RANDOM-FIELD EXCHANGE BIAS: LIMITS AND SCALING

1. Model and conventions

Model interface: ferromagnet (F) on antiferromagnet (AF), of the NiFe/FeMn(111) kind, taken as compensated.

F: magnetisation M, thickness t, exchange stiffness A_F, no anisotropy or demagnetising energy.
AF: stiffness A, uniaxial anisotropy K, thickness t_AF.
Energy densities: A(∇θ)² and K sin²θ.
Interface site: area a², coupling scale J = Aa.
SI units; A, K and J are positive.

Field H lies along the cooling direction, and φ is the angle of the F moment from it. For uniform F and rigid AF, the energy per interface area is

E = −(μ₀MtH + σ) cos φ.

The moment reverses at H = −σ/(μ₀Mt). The bias field is the magnitude

H_eb = σ/(μ₀Mt).

The task is to find σ.

2. Roughness: a sum of random signs

A flat compensated interface has zero net coupling. Let roughness give site i the coupling ζJs_i, with independent signs s_i = ±1 of equal probability.

An AF domain of lateral size L covers N = L²/a² sites. Let S = Σs_i. For large N the central limit theorem gives

⟨|S|⟩ = √(2N/π).

Define z = ζ√(2/π). The mean coupling strength per area is then

zJ√N/L² = zJ/(aL).

Reversing the Néel vector reverses the domain's coupling. On cooling, each domain takes the sign that lowers its energy. Let the domain axes be uniformly distributed in the plane. After this choice their angles β fill −π/2 to π/2, and ⟨cos β⟩ = 2/π. Transverse parts average to zero. Hence

σ = 2zJ/(πaL) = 2zA/(πL).

3. Which L?

Trial state: the AF surface layer is filled with domains. The Néel vector makes a uniform half turn over each lateral length L, down to depth L. Per interface area:

exchange: A(π/L)²L = π²A/L
anisotropy: K⟨sin²θ⟩L = KL/2
random coupling: −2zA/(πL)

Relative to an unbroken AF,

e(L) = (π² − 2z/π)A/L + KL/2.

For z < π³/2 the minimum is at

L = c√(A/K), c = √(2π² − 4z/π).

The Imry-Ma gain and the exchange cost share the power 1/L; anisotropy supplies the length. At the minimum e > 0, so the domains are taken as frozen in during cooling, not as the ground state.

Convention for the coefficient: use the wall width defined by its central slope. A free wall obeys Aθ′² = K sin²θ, so its largest slope is √(K/A). A half turn at that slope takes

L = π√(A/K).

For z = 1, c = 4.30. Keeping c instead of π would divide σ by 1.37; an effective z can carry this factor. With the slope convention,

σ = (2z/π²)√(AK)
H_eb = (2z/π²)√(AK)/(μ₀Mt).

4. Dimensional analysis

σ is an energy per area, A an energy per length, K an energy per volume. Try σ ∝ A^p K^q:

energy: p + q = 1
length: p + 3q = 2

Thus p = q = 1/2. The site spacing adds one dimensionless group:

σ = √(AK) f(u), u = a√(K/A).

Section 2 gives f → 2z/π² as u → 0.

The condition J = Aa matters. If J is held fixed instead, σ = (2zJ/π²a)√(K/A), which falls as A^(−1/2).

5. Numbers for the model interface

Assumed AF parameters: A = 3 × 10⁻¹² J/m, K = 1.5 × 10⁴ J/m³, a = 0.4 nm, z = 1.
Assumed F parameters: M = 8 × 10⁵ A/m, A_F = 10⁻¹¹ J/m.
Chosen thicknesses: t = 10 nm, t_AF = 50 nm.

√(A/K) = 14.1 nm
L = 44.4 nm
N = 1.23 × 10⁴
σ = 0.0430 mJ/m²
H_eb = 4280 A/m
μ₀H_eb = 5.37 mT

Here L < t_AF, so the depth used in section 3 fits in the film. If every site coupled with strength zJ and the same sign, the field would be larger by πL/(2a) = 174.

6. Large K or small A: few sites per domain

For even N the binomial sum telescopes to

⟨|S|⟩ = N·C(N, N/2)/2^N.

Stirling's series then gives

⟨|S|⟩ = √(2N/π)[1 − 1/(4N) + …].

For odd N, S is never zero, so one more step leaves the mean of |S| unchanged. The value at N + 1 applies, and the correction becomes +1/(4N). With N = π²A/(Ka²),

σ = (2z/π²)√(AK)[1 ∓ Ka²/(4π²A)],

upper sign for even N. An equal mixture of the two parities cancels this term. In the model its relative size is 2.03 × 10⁻⁵.

The lower limit L = a is reached at K = π²A/a² = 1.85 × 10⁸ J/m³. If L stays at a for larger K, then N = 1, ⟨|S|⟩ = 1 and

σ = √(2/π) zA/a.

The bias no longer depends on K and is linear in A.

7. Small K or large A: few domains per device

Take a square device of side W containing n = W²/L² independent domains. For large N, |S| is the magnitude of a Gaussian variable, so ⟨S²⟩/⟨|S|⟩² = π/2. The axes add ⟨cos²β⟩/⟨cos β⟩² = π²/8. The standard deviation of the coupling along the cooling direction, divided by its mean, is

δσ/σ = √(π³/16 − 1) · L/W.

At fixed W it grows as K^(−1/2). For W = 200 nm it is 21.5 percent.

The crossover L = W lies at K = π²A/W² = 740 J/m³. Below it, let one domain fill an isolated device. Then W replaces L:

σ = 2zA/(πW).

The mean bias is again independent of K and linear in A. The relative spread is then 96.8 percent.

Summary for a < L < W: H_eb ∝ √(AK). Outside this window: H_eb ∝ A, with no K.

8. F thickness: from rigid moment to twist

Let y run from the interface into F, and apply a reverse field of magnitude h. Linearise about the unreversed state:

2A_Fθ″ + μ₀Mhθ = 0
θ′(t) = 0
2A_Fθ′(0) = σθ(0)

The solution is θ ∝ cos k(t − y), with k² = μ₀Mh/(2A_F). Put x = kt and q = σt/(2A_F). The unreversed state loses stability at h₁, where

x tan x = q.

The same steps about the fully reversed state give its stability limit h₂, where

x tanh x = q.

In both cases h = 2A_Fx²/(μ₀Mt²).

Thin F, q ≪ 1. Expanding both conditions:

h₁ = H_eb(1 − q/3 + 4q²/45 + …)
h₂ = H_eb(1 + q/3 + 4q²/45 + …)

Reversal spreads over a field interval, but the midpoint moves only in second order, by the factor 1 + 4q²/45. The model has q = 0.0215, so each edge moves by 0.716 percent.

Thick F, q ≫ 1:

h₁ → π²A_F/(2μ₀Mt²) · (1 − 2/q)
h₂ → σ²/(2A_Fμ₀M)

The start of reversal changes from 1/t to 1/t². Its end changes from 1/t to a constant. Equating the leading forms gives

start: t = π²A_F/(2σ) = 1150 nm
end: t = 2A_F/σ = 465 nm

Since q does not contain M, both fields scale as 1/M at every t.

F thickness t is varied in the figure, which shows the two stability limits and the rigid-moment field H_eb, all multiplied by μ₀, for fixed σ = 0.0430 mJ/m², A_F = 10⁻¹¹ J/m and M = 8 × 10⁵ A/m. The three curves nearly coincide for thin F. Towards thick F they separate: h₁ drops below the rigid-moment line, while h₂ rises above it and levels off.

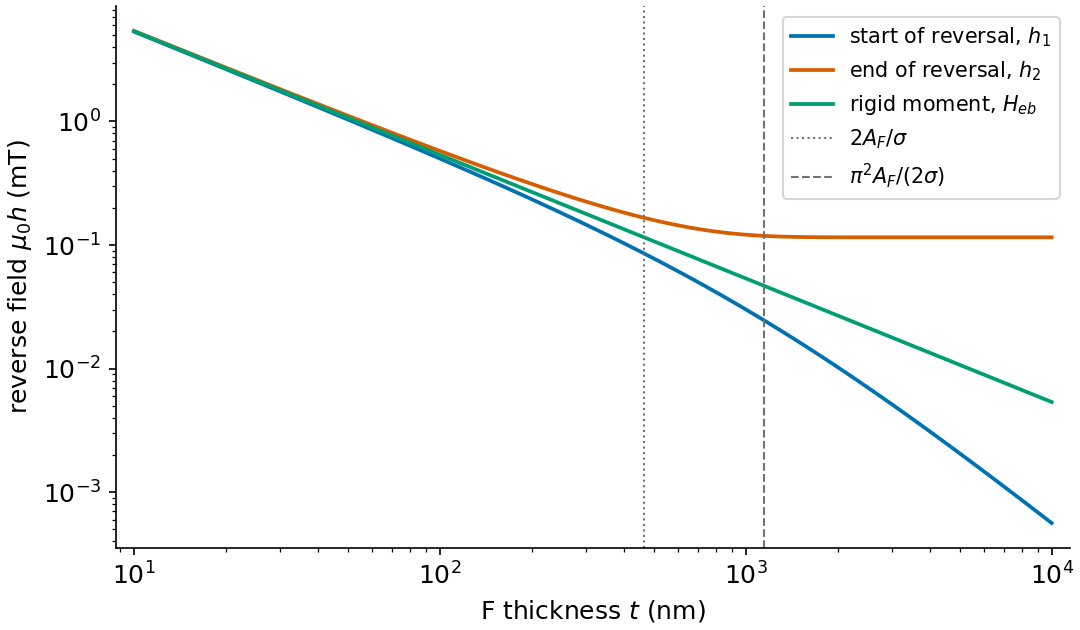

9. AF thickness: when does the AF follow?

Hold L and σ fixed. Let all domains turn at the interface by a common angle α from their easy axes. Define the shift as the reverse field at which φ = π/2. The F torque balance then gives

shift = H_eb cos α.

Thin AF, t_AF ≪ √(A/K): α is uniform through the depth. With R = Kt_AF/σ, the AF torque balance is

R sin 2α = sin(φ − α).

At φ = π/2, sin α = 1/(2R), so for R > 1

shift = H_eb√(1 − 1/(4R²)) ≈ H_eb[1 − 1/(8R²)],

the last form for large R.

Why R = 1 is the threshold: differentiating the balance gives

dα/dφ = cos(φ − α)/[2R cos 2α + cos(φ − α)].

The denominator is positive on a stable branch. So α turns back only after φ − α passes π/2, which needs R sin 2α = 1. For R < 1 this cannot happen. Turning F to φ = π then leaves the AF reversed, and the bias has changed sign. The threshold is

t_AF = σ/K = (2z/π²)√(A/K) = 2.87 nm.

Thick AF, t_AF ≫ √(A/K): the turn decays with depth as part of a wall. Its energy is 2√(AK)(1 − cos α). At φ = π/2,

tan α = σ/(2√(AK)) = z/π²
shift = H_eb/√(1 + z²/π⁴).

For small z the factor is 1 − z²/(2π⁴). At z = 1 the full factor is 0.9949; A and K have dropped out.

Equating the two leading corrections, σ²/(8K²t_AF²) and σ²/(8AK), puts the thin-to-thick crossover at t_AF = √(A/K).

10. Coupling strength z

Keep L = π√(A/K) and the thick AF. Small z gives a shift linear in z. For large z,

shift → 2√(AK)/(μ₀Mt) · [1 − π⁴/(2z²)].

The partial wall now sets the bias, and roughness drops out of the leading term. The two leading forms meet at z = π² = 9.87. The saturated value for the model is 53.0 mT, expressed as μ₀H.

11. Crossover map

Parameter | Crossover | Change
K, upper | π²A/a² | √K → constant
K, lower | π²A/W² | constant → √K
A, lower | Ka²/π² | A → √A
A, upper | KW²/π² | √A → A
t, start of reversal | π²A_F/(2σ) | 1/t → 1/t²
t, end of reversal | 2A_F/σ | 1/t → constant
t_AF, threshold | σ/K | AF follows → AF holds
t_AF, depth profile | √(A/K) | uniform turn → partial wall
z | π² | z → constant

Changes are listed for increasing parameter. The central regime combines a ≪ L ≪ W, q ≪ 1, z ≪ π² and an AF that holds:

H_eb = (2z/π²)√(AK)/(μ₀Mt).